\section*{Question}

A conjugate blanker is a pair of deflection plates with an image of the electron source (a crossover) at its centre. The plates have length $l=$ 10~mm and gap $d=$ 1~mm. Electrons pass between them with kinetic energy $K_B=$ 50~keV. A post-accelerator below the blanker raises this to the landing energy $K_L=$ 100~keV at the wafer. To blank the beam, the voltage between the plates rises linearly from zero to 100~V in $t_r=$ 5~ns. The optics below the blanker image the crossover plane onto the wafer with a magnification of magnitude $M=$ 0.02.

\begin{enumerate}
\item[(a)] Show that a static field causes no apparent shift of the crossover. [3 marks]
\item[(b)] Find the apparent shift during the linear ramp, with its sign. [4 marks]
\item[(c)] Describe how the shift sets in and disappears. [4 marks]
\item[(d)] Evaluate the shift in the crossover plane and at the wafer. [3 marks]
\end{enumerate}

\textbf{Model and conventions.} The deflecting field is uniform between the plates and zero outside. The plates are driven symmetrically about the column potential, so that the axis stays at that potential. The force is purely electric; the magnetic field of the charging current is not part of the model. All results are for electrons that arrive along the axis, and to first order in the deflecting field. The elementary charge is $e>0$ and the electron rest mass is $m$. The $x$ axis points along the force on the electron, and $E\ge 0$ is the field magnitude, so the force is $+eE$. The beam travels along $z$, with $z=0$ at the centre of the plates. The apparent shift $\delta$ is the value of $x$ at which the straight exit path, extended backwards, crosses the plane $z=0$.

\section*{An attempt that is wrong}

\textbf{This attempt is wrong, and so is its answer.}

The beam energy is the landing energy, so the Lorentz factor and the speed are
\begin{equation}
\gamma=1+\frac{K_L}{mc^2},\qquad v=c\sqrt{1-\frac{1}{\gamma^2}} .
\tag{W1}
\end{equation}
This gives $\gamma=$ 1.196 and $v/c=$ 0.548. The transit time is
\begin{equation}
T=\frac{l}{v},
\tag{W2}
\end{equation}
which is 0.0608~ns. With the ramp rate $\dot E=$ 2.00 × 10¹³~V/(m\,s), the shift is
\begin{equation}
\delta=-\frac{e\dot E\,T^3}{12\,\gamma m},
\tag{W3}
\end{equation}
so $|\delta|=$ 55.2~nm in the crossover plane and $M|\delta|=$ 1.10~nm at the wafer.

\section*{The symptom}

Switch the post-accelerator off in thought, and leave the gun, the plates and the ramp as they are. The landing energy then equals $K_B$, and lines (W1) to (W3) return 141~nm in the crossover plane instead of 55.2~nm.

The shift in the crossover plane is fixed by the path between the plates. An electron completes that path before it enters the post-accelerator, so the accelerator's voltage cannot alter $\delta$. An answer that changes with this voltage contradicts the order of events along the column.

\section*{The faulty line}

The fault is in (W1). The Lorentz factor and speed needed there are those of the electron while it is between the plates. They follow from $K_B$, not from $K_L$. Lines (W2) and (W3) have the correct form but inherit the wrong $\gamma$ and $v$.

\section*{Mended derivation}

\textbf{Motion between the plates.} At the blanker,
\begin{equation}
\gamma_B=1+\frac{K_B}{mc^2},\qquad v_B=c\sqrt{1-\frac{1}{\gamma_B^2}},\qquad T_B=\frac{l}{v_B}.
\end{equation}
The transverse field changes $p_x$ and leaves $p_z$ constant. The transverse velocity is
\begin{equation}
v_x=\frac{p_x}{m\sqrt{1+(p_z^2+p_x^2)/(m^2c^2)}}=\frac{p_x}{\gamma_B m}+O(p_x^3).
\end{equation}
The longitudinal velocity changes in second order in $p_x$. To first order the electron therefore crosses the plates at constant $v_B$, with the transverse acceleration
\begin{equation}
a=\frac{eE}{\gamma_B m}.
\end{equation}

Let $s$ be the time measured from the passage through the centre, so that the electron is between the plates for $-T_B/2<s<T_B/2$. 

An acceleration $a(s)$ acting for a time $ds$ adds $a\,ds$ to the transverse velocity, and this velocity acts for the remaining time $T_B/2-s$. At the exit,
\begin{equation}
v_x=\int_{-T_B/2}^{T_B/2}a(s)\,ds,\qquad
x=\int_{-T_B/2}^{T_B/2}a(s)\left(\frac{T_B}{2}-s\right)ds .
\end{equation}
The backward extension from the exit to the centre plane covers a time $T_B/2$ at constant velocity. Hence
\begin{equation}
\delta=x-\frac{T_B}{2}\,v_x=-\int_{-T_B/2}^{T_B/2}a(s)\,s\,ds .
\label{moment}
\end{equation}
The apparent shift is minus the first moment of the acceleration about the moment of central passage.

\textbf{(a) Static field.} For constant $a$ the integrand in (\ref{moment}) is odd, so
\begin{equation}
\delta=0 .
\end{equation}
The beam leaves at an angle, but it appears to come from the unshifted crossover.

\textbf{(b) Linear ramp.} Let the whole transit fall within the ramp, and let $E_0$ be the field at the moment of central passage. Then $E=E_0+\dot E s$. The constant part drops out as in (a), and the linear part gives
\begin{equation}
\delta=-\frac{e\dot E}{\gamma_B m}\int_{-T_B/2}^{T_B/2}s^2\,ds
=-\frac{e\dot E}{12\,\gamma_B m}\left(\frac{l}{v_B}\right)^3 .
\label{result}
\end{equation}
For a rising field, $\dot E>0$, the shift is opposite to the growing deflection. The reason is visible in (\ref{moment}): the second half of the transit receives the stronger push, so the exit path looks as if it had been bent beyond the centre. Its backward extension then meets the centre plane on the negative side. The shift does not depend on $E_0$, so it is the same for every electron whose transit lies within the ramp.

\textbf{(c) Onset and end.} Let the ramp start at time zero and let the electron pass the centre at time $t_0$. For $-T_B/2<t_0<T_B/2$ the field acts from $s=-t_0$ onwards with $E=\dot E(s+t_0)$, and (\ref{moment}) gives
\begin{equation}
\delta(t_0)=-\frac{e\dot E}{\gamma_B m}\,g(t_0),\qquad
g(t_0)=\frac{T_B^3}{24}+\frac{t_0T_B^2}{8}-\frac{t_0^3}{6}.
\label{onset}
\end{equation}
This function has $g(-T_B/2)=0$ and $g(T_B/2)=T_B^3/12$. Its derivative $T_B^2/8-t_0^2/2$ is positive in between, so the shift grows steadily to the value (\ref{result}) within one transit time.

The transit time is shorter than the ramp, so the onset is complete before the end of the ramp matters. At the end, put $t_1=t_0-t_r$. For $-T_B/2<t_1<T_B/2$ the field rises until $s=-t_1$ and is constant afterwards. The same integral gives
\begin{equation}
\delta=-\frac{e\dot E}{\gamma_B m}\left[\frac{T_B^3}{12}-g(t_1)\right],
\end{equation}
which returns steadily to zero. The residual motion is thus one excursion: out during one transit time, constant while complete transits lie within the ramp, and back during one transit time.

\textbf{(d) Values.} At the blanker energy, $\gamma_B=$ 1.098, $v_B/c=$ 0.413 and $T_B=$ 0.0808~ns. Equation (\ref{result}) gives
\begin{equation}
|\delta|=\frac{e\dot E\,T_B^3}{12\,\gamma_B m},
\end{equation}
that is, 141~nm in the crossover plane. For an electron that passes the blanking stop, the image point on the wafer is displaced by $M|\delta|=$ 2.82~nm. Post-acceleration enters this last step through the given $M$, and not through $\delta$.

At full voltage the deflection angle is 0.0105 rad and the displacement at the exit is 0.0523~mm. The latter is less than half the gap, so the electron clears the plates throughout the ramp.

\section*{Size of the error}

With $\gamma_L$, $v_L$ and $T_L$ denoting the values at the landing energy, the ratio of the wrong shift to the mended one is
\begin{equation}
\frac{|\delta_{\rm wrong}|}{|\delta|}
=\frac{\gamma_B}{\gamma_L}\left(\frac{v_B}{v_L}\right)^3 .
\end{equation}
The first factor is 0.918 and the second is 0.427; their product is 0.392.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong attempt & Mended \\
\hline
Energy used (keV) & 100 & 50 \\
Transit time (ns) & 0.0608 & 0.0808 \\
Shift in crossover plane (nm) & 55.2 & 141 \\
Shift at wafer (nm) & 1.10 & 2.82 \\
\hline
\end{tabular}
\end{center}

The attempt understates the shift by 60.8\%. The missing part is 85.8~nm in the crossover plane and 1.72~nm at the wafer.

The direction of the error follows from the energy dependence. At fixed $l$ and $\dot E$, the shift is inversely proportional to
\begin{equation}
\gamma\left(\frac{v}{c}\right)^3=\frac{(\gamma^2-1)^{3/2}}{\gamma^2},
\end{equation}
and the logarithmic derivative of this expression is
\begin{equation}
\frac{d}{d\gamma}\ln\frac{(\gamma^2-1)^{3/2}}{\gamma^2}
=\frac{\gamma^2+2}{\gamma(\gamma^2-1)}>0\qquad(\gamma>1).
\end{equation}
The shift therefore falls as the energy rises. Whenever the beam is accelerated after the blanker, inserting the landing energy makes the calculated residual motion too small.

The shift falls steadily with energy, from 141 nm at the blanker energy $K_B$ to the wrong attempt's 55.2 nm at the landing energy $K_L$. The curve gives $|\delta|$ in the crossover plane during the linear ramp against the kinetic energy between the plates, with $l=$ 10 mm and $\dot E=$ 2.00 × 10¹³ V/(m\,s) held fixed.

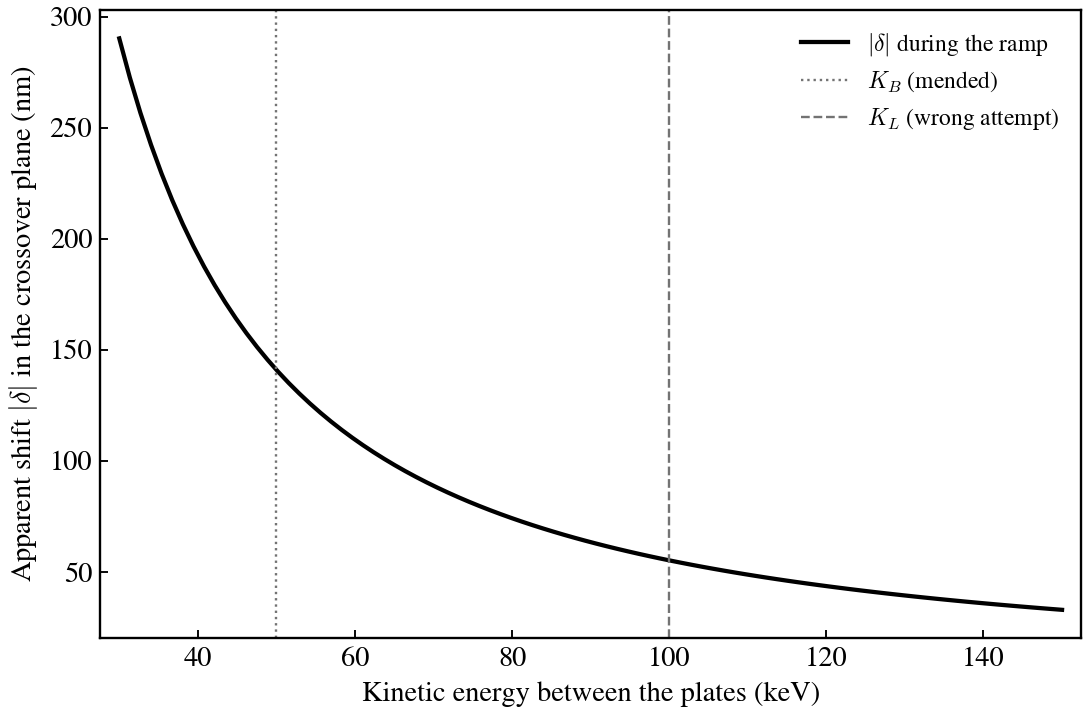

